# Pair generation rate of a continuously pumped microring

## Statement

A ring resonator with a Kerr nonlinearity converts two pump photons into a signal photon and an idler photon by spontaneous four-wave mixing. Let the ring have circumference $L$, group velocity $v$ and nonlinear parameter $\gamma$. Let its pump, signal and idler resonances be equally spaced in frequency and share one total linewidth $\kappa$, the decay rate of the stored energy. A continuous laser of power $P$ in a bus waveguide drives the pump mode, whose coupling to the bus contributes $\kappa_e$ to the linewidth. Under premises 1 to 5 below, weak resonant pumping generates pairs inside the ring, in one pair of signal and idler modes, at the rate

$$R_0=\frac{32\,\gamma^2v^4\kappa_e^2P^2}{L^2\kappa^5}. \tag{1}$$

With the pump angular frequency $\omega$, the loaded quality factor $Q=\omega/\kappa$ and the coupling ratio $\eta=\kappa_e/\kappa$, this is

$$R_0=\frac{32\,\eta^2\gamma^2v^4}{\omega^3}\,\frac{Q^3P^2}{L^2}. \tag{2}$$

For a given waveguide, frequency and coupling ratio, the rate therefore scales as $P^2Q^3/L^2$.

Weak pumping means $P\ll P_*$, where

$$P_*=\frac{L\kappa^3}{4\gamma v^2\kappa_e}. \tag{3}$$

Two sharper statements hold in the same model. If the laser sits at the resonance of the unpumped ring, the pair rate $R$ obeys

$$1-20\left(\frac{P}{P_*}\right)^2\le\frac{R}{R_0}\le 1. \tag{4}$$

If the laser is instead tuned to the Kerr-shifted pump resonance, $R=R_0$ for every $P<P_*$.

## Premises and conventions

1. **Modes.** The ring is a uniform closed waveguide with one transverse mode and one direction of propagation. Three resonances are kept: the pump $p$, with azimuthal mode number $m_p$, and the signal $s$ and idler $i$, with mode numbers $m_p\pm\mu$ for a positive integer $\mu$. Their separations are small compared with $\omega=\omega_p$, and one value each of $\hbar\omega$, $v$ and $\gamma$ is used in all powers and coupling constants. Dispersion is retained in the mismatch $D=\omega_s+\omega_i-2\omega_p$. Equal spacing means $D=0$.

2. **Nonlinearity.** The Kerr response is local, instantaneous and lossless. A travelling wave of power $P_c$ gains the extra phase $\gamma P_c$ per unit length, with $\gamma>0$. The interaction is normally ordered and taken in the rotating-wave approximation. The model contains no nonlinear absorption, free carriers, Raman scattering or heating.

3. **Damping.** Each mode loses energy at the rate $\kappa$, so its amplitude decays at $\kappa/2$ and its full width at half maximum in angular frequency is $\kappa$. For the pump, $\kappa=\kappa_e+\kappa_0$, where $\kappa_0$ is the intrinsic loss rate. The loss channels are Markovian reservoirs, and those of the signal and idler are in the vacuum state. Linewidths, detunings and Kerr shifts are small compared with the inverse of the round-trip time $T=L/v$.

4. **Pump.** The laser is monochromatic, with angular frequency $\omega_L$ and detuning $\Delta=\omega_L-\omega_p$. The pump mode holds many photons and is described by a classical amplitude. The signal and idler hold far fewer, and their action on the pump, as well as their Kerr shifts on themselves and on each other, is omitted.

5. **Rate.** Fields oscillate as $e^{-i\omega t}$. The pair rate $R$ is the net rate at which the Kerr interaction adds photons to the signal mode in the stationary state. It counts pairs whether their photons later enter the bus or are lost.

## Proof

### Step 1. The Kerr shift per photon

Energy in the ring passes a given cross-section once per round-trip time. A mode holding $n$ photons therefore carries the circulating power

$$P_c=\frac{\hbar\omega n}{T}=\frac{\hbar\omega v}{L}\,n. \tag{5}$$

Let $\beta$ be the linear propagation constant, whose derivative with respect to angular frequency is $1/v$. Resonance requires the round-trip phase $(\beta+\gamma P_c)L$ to equal $2\pi$ times the mode number. At a fixed mode number, the Kerr phase must be cancelled by a shift $\omega_K$ of the resonance. To first order in the shift, $\omega_K/v+\gamma P_c=0$, and with (5)

$$\omega_K=-\gamma vP_c=-gn,\qquad g=\frac{\gamma\hbar\omega v^2}{L}. \tag{6}$$

One factor of $v$ in $g$ converts photon number into power, and the other converts phase per length into frequency.

### Step 2. The interaction of the three modes

Let $a_j$ annihilate a photon in mode $j$, with $[a_j,a_k^\dagger]=\delta_{jk}$, and let $z$ be the distance along the ring. The field

$$\psi(z)=\frac{1}{\sqrt L}\sum_j a_j\,e^{2\pi i m_jz/L}$$

is normalised so that $\psi^\dagger\psi$ is the photon number per unit length. By premise 2 the interaction energy is local and quadratic in this density:

$$H_K=-\frac{\hbar u}{2}\int_0^L\psi^\dagger\psi^\dagger\psi\psi\,dz,$$

with a constant $u$ still to be fixed. For a single mode this reduces to $-(\hbar u/2L)\,a_j^{\dagger2}a_j^2$, and the Heisenberg equation becomes $i\dot a_j=[\omega_j-(u/L)a_j^\dagger a_j]a_j$. Comparison with (6) gives $u=gL$.

With three modes, $L\psi^2$ contains five spatial harmonics, with mode numbers $2m_p+r\mu$ for $r=2,1,0,-1,-2$. Their coefficients $B_r$ are, in that order,

$$a_s^2,\qquad 2a_sa_p,\qquad a_p^2+2a_sa_i,\qquad 2a_ia_p,\qquad a_i^2.$$

Different harmonics are orthogonal on the ring, so $H_K=-(\hbar g/2)\sum_rB_r^\dagger B_r$. Multiplying out, with $\hat n_j=a_j^\dagger a_j$, gives

$$H_K=-\hbar g\Big[\tfrac12\sum_ja_j^{\dagger2}a_j^2+2\sum_{j<k}\hat n_j\hat n_k+a_s^\dagger a_i^\dagger a_p^2+a_p^{\dagger2}a_sa_i\Big]. \tag{7}$$

The first sum is self-phase modulation. The second is cross-phase modulation, by which a pump photon shifts the signal and idler twice as far as it shifts the pump. The last two terms create and destroy pairs, with the same constant $g$ as in (6).

### Step 3. The pump amplitude

The bus delivers the photon flux $\Phi=P/\hbar\omega$. Following premise 4, replace $a_p$ by $\alpha e^{-i\omega_Lt}$, so that $n_p=|\alpha|^2$ is the pump photon number. The input–output equation for a mode with Markovian damping reads

$$\dot\alpha=\left[i\left(\Delta+g|\alpha|^2\right)-\frac{\kappa}{2}\right]\alpha+\sqrt{\kappa_e\Phi}. \tag{8}$$

Define $G=gn_p$, the magnitude of the Kerr shift of the pump. Setting $\dot\alpha=0$ and taking the squared modulus gives

$$n_p=\frac{\kappa_e\Phi}{\kappa^2/4+(\Delta+G)^2}. \tag{9}$$

The strength of the drive in (8) can be confirmed by summing round trips. The coupler admits the fraction $1-e^{-\kappa_eT}$ of the bus power, and each round trip multiplies the amplitude in the ring by $e^{-\kappa T/2}$. On resonance the geometric series gives, for $\kappa T\ll1$,

$$\frac{P_c}{P}=\frac{1-e^{-\kappa_eT}}{\left(1-e^{-\kappa T/2}\right)^2}\simeq\frac{4\kappa_e}{\kappa^2T}.$$

By (5) this is $n_p=4\kappa_e\Phi/\kappa^2$, the peak value of (9).

Multiplying (9) by $g$ yields an equation for $G$:

$$G\left[1+\frac{4(\Delta+G)^2}{\kappa^2}\right]=G_0,\qquad G_0=\frac{4\gamma v^2\kappa_eP}{L\kappa^2}=\kappa\,\frac{P}{P_*}. \tag{10}$$

The photon energy has cancelled between $g$ and $\Phi$. The bracket is at least 1, so $G\le G_0$ for any detuning.

A small deviation $\epsilon$ from a stationary solution of (8) obeys $\dot\epsilon=[i(\Delta+2G)-\kappa/2]\epsilon+ig\alpha^2\epsilon^*$. This equation and its complex conjugate have the eigenvalues $-\kappa/2\pm\sqrt{G^2-(\Delta+2G)^2}$. For the two tunings used below, $\Delta=0$ and $\Delta=-G$, the square root is imaginary or zero, so the pump amplitude is stable.

### Step 4. The signal–idler Hamiltonian

Insert the classical pump in (7) and keep the terms of second order in the signal and idler operators. Cross-phase modulation lowers both resonances by $2G$. The pair term has the magnitude $\hbar G$ and oscillates at $2\omega_L$.

To remove this oscillation, put $\Omega=(\omega_s-\omega_i)/2$ and describe the signal in a frame rotating at $\omega_L+\Omega$ and the idler in a frame rotating at $\omega_L-\Omega$. The two frame frequencies add up to $2\omega_L$, so the pair term becomes constant. Call the operators in these frames $a$ for the signal and $b$ for the idler, and absorb the constant phase of $\alpha^2$ into $a$. Each shifted resonance lies above its frame frequency by the same amount,

$$\delta=\frac{\omega_s+\omega_i}{2}-\omega_L-2G=\frac D2-\Delta-2G. \tag{11}$$

The Hamiltonian is then

$$H=\hbar\delta\,(a^\dagger a+b^\dagger b)-\hbar G\,(a^\dagger b^\dagger+ab). \tag{12}$$

### Step 5. Equations for the photon numbers

For vacuum Markovian reservoirs, the Lindblad master equation gives for any operator $O$

$$\frac{d\langle O\rangle}{dt}=\frac i\hbar\langle[H,O]\rangle+\kappa\sum_{f=a,b}\left\langle f^\dagger Of-\tfrac12f^\dagger fO-\tfrac12Of^\dagger f\right\rangle.$$

The commutators follow from (12) and $[ab,a^\dagger b^\dagger]=1+a^\dagger a+b^\dagger b$:

$$\frac i\hbar[H,a^\dagger a]=\frac i\hbar[H,b^\dagger b]=iG\,(a^\dagger b^\dagger-ab),$$

$$\frac i\hbar[H,ab]=-2i\delta\,ab+iG\,(1+a^\dagger a+b^\dagger b).$$

The first line shows that the interaction adds signal and idler photons at the same rate. The damping terms reduce each photon number at the rate $\kappa$. They also reduce $\langle ab\rangle$ at the rate $\kappa$, since each of its two amplitudes contributes $\kappa/2$. With $N_s=\langle a^\dagger a\rangle$, $N_i=\langle b^\dagger b\rangle$ and $M=\langle ab\rangle$, the equations close:

$$\dot N_{s,i}=-\kappa N_{s,i}+2G\,\mathrm{Im}\,M, \tag{13}$$

$$\dot M=-(\kappa+2i\delta)M+iG\,(1+N_s+N_i). \tag{14}$$

The 1 in (14) comes from the commutator and starts the generation from the vacuum. The terms $N_s+N_i$ describe stimulation by photons already in the ring. By premise 5 the pair rate is the source term of (13), $R=2G\,\mathrm{Im}\,M$.

### Step 6. The stationary state

By (13) the difference $N_s-N_i$ decays at the rate $\kappa$. In the stationary state both numbers therefore have one value $N$, and $R=\kappa N$: photons leave each mode as fast as they are generated. Equation (14) gives

$$M=\frac{iG\,(1+2N)}{\kappa+2i\delta},\qquad \mathrm{Im}\,M=\frac{G\kappa\,(1+2N)}{\kappa^2+4\delta^2}.$$

Inserting this in (13) yields $N(\kappa^2+4\delta^2)=2G^2(1+2N)$. Solving for $N$ gives the rate for any detuning and mismatch:

$$R=\kappa N=\frac{2\kappa G^2}{\kappa^2+4\delta^2-4G^2}. \tag{15}$$

To see when this state is reached, write $W=1+N_s+N_i$ and $M=X+iY$. Equations (13) and (14) become

$$\dot W=-\kappa(W-1)+4GY,\qquad \dot X=-\kappa X+2\delta Y,\qquad \dot Y=-\kappa Y-2\delta X+GW.$$

This linear system has the eigenvalues $-\kappa$ and $-\kappa\pm2\sqrt{G^2-\delta^2}$. The condition for all three to have negative real parts is

$$\kappa^2+4\delta^2-4G^2>0. \tag{16}$$

The denominator of (15) is thus positive wherever the stationary state is stable, and its zero is the threshold of parametric oscillation. Since $G\le G_0$, condition (16) holds for every $\delta$ when $P<P_*/2$.

### Step 7. Weak resonant pumping

Take $D=0$ and put the laser at the unpumped resonance, $\Delta=0$. Then $\delta=-2G$ by (11). With $x=G/\kappa$, equations (10) and (15) read

$$x\,(1+4x^2)=\frac{P}{P_*},\qquad R=\frac{2\kappa x^2}{1+12x^2}. \tag{17}$$

The left side of the first equation increases monotonically, so there is one solution, and it satisfies $x\le P/P_*$. For $P\ll P_*$ the leading order is $x=P/P_*$, that is $G=G_0$, and the rate tends to

$$R_0=\frac{2G_0^2}{\kappa}=\frac2\kappa\left(\frac{4\gamma v^2\kappa_eP}{L\kappa^2}\right)^2=\frac{32\,\gamma^2v^4\kappa_e^2P^2}{L^2\kappa^5}.$$

This proves (1). Substituting $\kappa_e=\eta\kappa$ and $\kappa=\omega/Q$ gives (2).

For the bound, write $R_0=2\kappa(P/P_*)^2$ and eliminate the power with (17):

$$\frac{R}{R_0}=\frac{1}{(1+4x^2)^2\,(1+12x^2)}. \tag{18}$$

The right side is at most 1. Since $1/(1+y)\ge e^{-y}$ for $y\ge0$, it is at least $e^{-20x^2}$, which is at least $1-20x^2$. With $x\le P/P_*$ this proves (4).

### Step 8. The laser on the shifted resonance

Now choose $\Delta=-G_0$. Equation (10) factorises as

$$(G-G_0)\,(4G^2-4G_0G+\kappa^2)=0.$$

The quadratic factor has no real root for $G_0<\kappa$, so for $P<P_*$ the unique solution is $G=G_0$. Equation (11) gives $\delta=D/2-G_0$, and (15) becomes

$$R=R_0\,\frac{\kappa^2}{\kappa^2+D^2-4DG_0}, \tag{19}$$

provided the denominator is positive. For $D=0$ we have $\delta^2=G^2$. The reduction of the rate by the Kerr detuning of the signal and idler then cancels its increase by stimulation, and $R=R_0$. This completes the proof of the statement.

## Consequences

### Origin and range of the scaling

At fixed $\eta$ the resonant pump photon number grows as $QP$, and the coupling $g$ falls as $1/L$. Hence $G_0^2$ scales as $Q^2P^2/L^2$. The third power of $Q$ comes from the factor $1/\kappa$ in $2G_0^2/\kappa$, the decay time of the pair amplitude $M$. By (3), $P_*$ scales as $L/Q^2$, so raising $Q$ also narrows the range of powers that count as weak.

For $G_0\ll\kappa$, equation (19) reduces to $R=R_0/(1+D^2/\kappa^2)$. A mismatch $|D|=\kappa$ halves the rate, and (1) applies to unequally spaced resonances when $|D|\ll\kappa$.

### Spectrum of the generated photons

The Heisenberg–Langevin equations equivalent to Step 5 are

$$\dot a=-(\kappa/2+i\delta)\,a+iG\,b^\dagger+\sqrt\kappa\,a_{\rm in},\qquad \dot b^\dagger=-(\kappa/2-i\delta)\,b^\dagger-iG\,a+\sqrt\kappa\,b_{\rm in}^\dagger,$$

where each input operator combines all loss channels of its mode. For Fourier components varying as $e^{-i\nu t}$, eliminating $b^\dagger$ gives

$$a=\sqrt\kappa\;\frac{[\kappa/2-i(\delta+\nu)]\,a_{\rm in}+iG\,b_{\rm in}^\dagger}{(\kappa/2-i\nu)^2+\delta^2-G^2}.$$

For independent vacuum inputs, the term in $a_{\rm in}$ contributes nothing to $\langle a^\dagger a\rangle$, while $\langle b_{\rm in}b_{\rm in}^\dagger\rangle$ has a flat spectrum of unit height. The signal flux $\kappa\langle a^\dagger a\rangle$ is therefore

$$R=\int_{-\infty}^{\infty}S(\nu)\,\frac{d\nu}{2\pi},\qquad S(\nu)=\frac{\kappa^2G^2}{(C-\nu^2)^2+\kappa^2\nu^2}, \tag{20}$$

with $C=\kappa^2/4+\delta^2-G^2$, which is positive by (16). The integral of the reciprocal of the denominator over all $\nu$ is $\pi/(\kappa C)$. Thus $R=\kappa G^2/(2C)$, in agreement with (15).

For $D=0$ on the shifted resonance, $C=\kappa^2/4$ and $S=\kappa^2G_0^2/(\nu^2+\kappa^2/4)^2$. This squared Lorentzian falls to half its peak where $1+4\nu^2/\kappa^2=\sqrt2$, so its full width is $\kappa\sqrt{\sqrt2-1}$.

### Choice of the coupling

If the intrinsic loss $\kappa_0$ is fixed and the coupler is varied, then $\kappa=\kappa_0/(1-\eta)$ and (1) becomes

$$R_0=\frac{32\,\gamma^2v^4P^2}{L^2\kappa_0^3}\;\eta^2(1-\eta)^3.$$

Suppose in addition that the signal and idler couple to the bus at the same rate $\kappa_e$ as the pump, and that $N\ll1$, so that pairs occupy the ring one at a time. The two photons decay independently, and each enters the bus with probability $\eta$. The bus then carries signal photons at the rate $\eta R_0$ and complete pairs at the rate $\eta^2R_0$.

All three rates have the form $\eta^q(1-\eta)^3$, whose logarithmic derivative $q/\eta-3/(1-\eta)$ vanishes at the maximum $\eta=q/(q+3)$. Generation inside the ring ($q=2$) is greatest at $\eta=2/5$. The signal flux in the bus ($q=3$) is greatest at critical coupling, $\eta=1/2$, and the flux of complete pairs ($q=4$) at $\eta=4/7$.

## Numerical illustration

Consider a model of an AlGaAs-on-insulator ring of radius 14 µm and loaded quality factor 10⁶, pumped with 10 µW in the bus. The assumed parameters are a vacuum wavelength of 1550 nm, a group index $c/v$ of 4, a nonlinear parameter of 300 W⁻¹ m⁻¹, critical coupling $\eta$ = 0.5, and $D=0$ for the two neighbours of the pump mode ($\mu=1$). The results are those of this model. With the laser on the shifted resonance they are as follows.

| Quantity | Value |
|---|---|
| Circumference $L$ | 88.0 µm |
| Linewidth $\kappa/2\pi$ | 193 MHz |
| Kerr shift per photon $g$ | 2460 s⁻¹ |
| Pump photon number $n_p$ | 1.28 × 10⁵ |
| Circulating power $P_c$ | 14.0 mW |
| Pump shift $G_0/2\pi$ | 50.2 MHz |
| Power scale $P_*$ | 38.5 µW |
| Signal photon number $N$ | 0.135 |
| Spectral width $(\kappa/2\pi)\sqrt{\sqrt2-1}$ | 124 MHz |

The small quantities required by the premises are the relative mode spacing $2\pi/(\omega T)$ = 0.0044 and the round-trip loss $\kappa T$ = 0.0014. Pair generation removes $2R$ pump photons per unit time, which is the fraction $2N/n_p$ = 2.1 × 10⁻⁶ of the linear loss $\kappa n_p$, consistent with premise 4.

The ratio $P/P_*$ is 0.259, and at this power the tuning of the laser matters. At the unpumped resonance, (17) gives $x$ = 0.218 and a rate of 7.36 × 10⁷ s⁻¹, which is 0.450 times $R_0$. For that tuning, (4) guarantees a relative deviation from (1) of at most 0.01 for powers up to 0.862 µW.

With the laser lowered by 50.2 MHz to the shifted resonance, Step 8 applies because $P<P_*$, and (1) gives the rate directly. At 10 µW the model ring generates **1.64 × 10⁸ pairs per second** in this pair of modes.

The rates for the two tunings coincide at weak pumping and separate as the power rises, as the plot of $R$ against $P$ shows for the model ring with $Q$ = 10⁶, $\eta$ = 0.5 and $D=0$. On the shifted resonance the rate keeps the $P^2$ law (1), a straight line on the logarithmic axes, up to $P_*$ = 38.5 µW. At the unpumped resonance it stays within a fraction 0.01 of that line up to the marked 0.862 µW, then falls increasingly below it because the Kerr shifts detune all three modes, and is only 0.450 times $R_0$ at 10 µW.

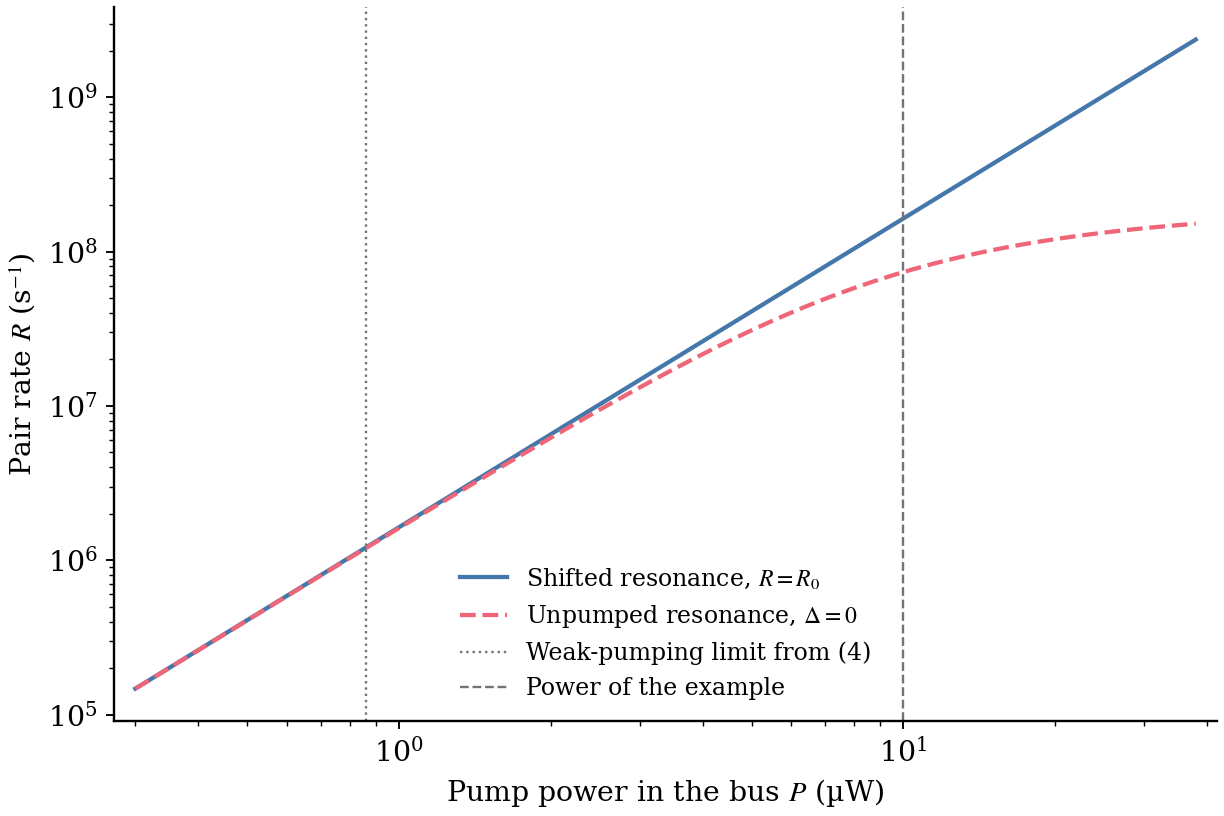

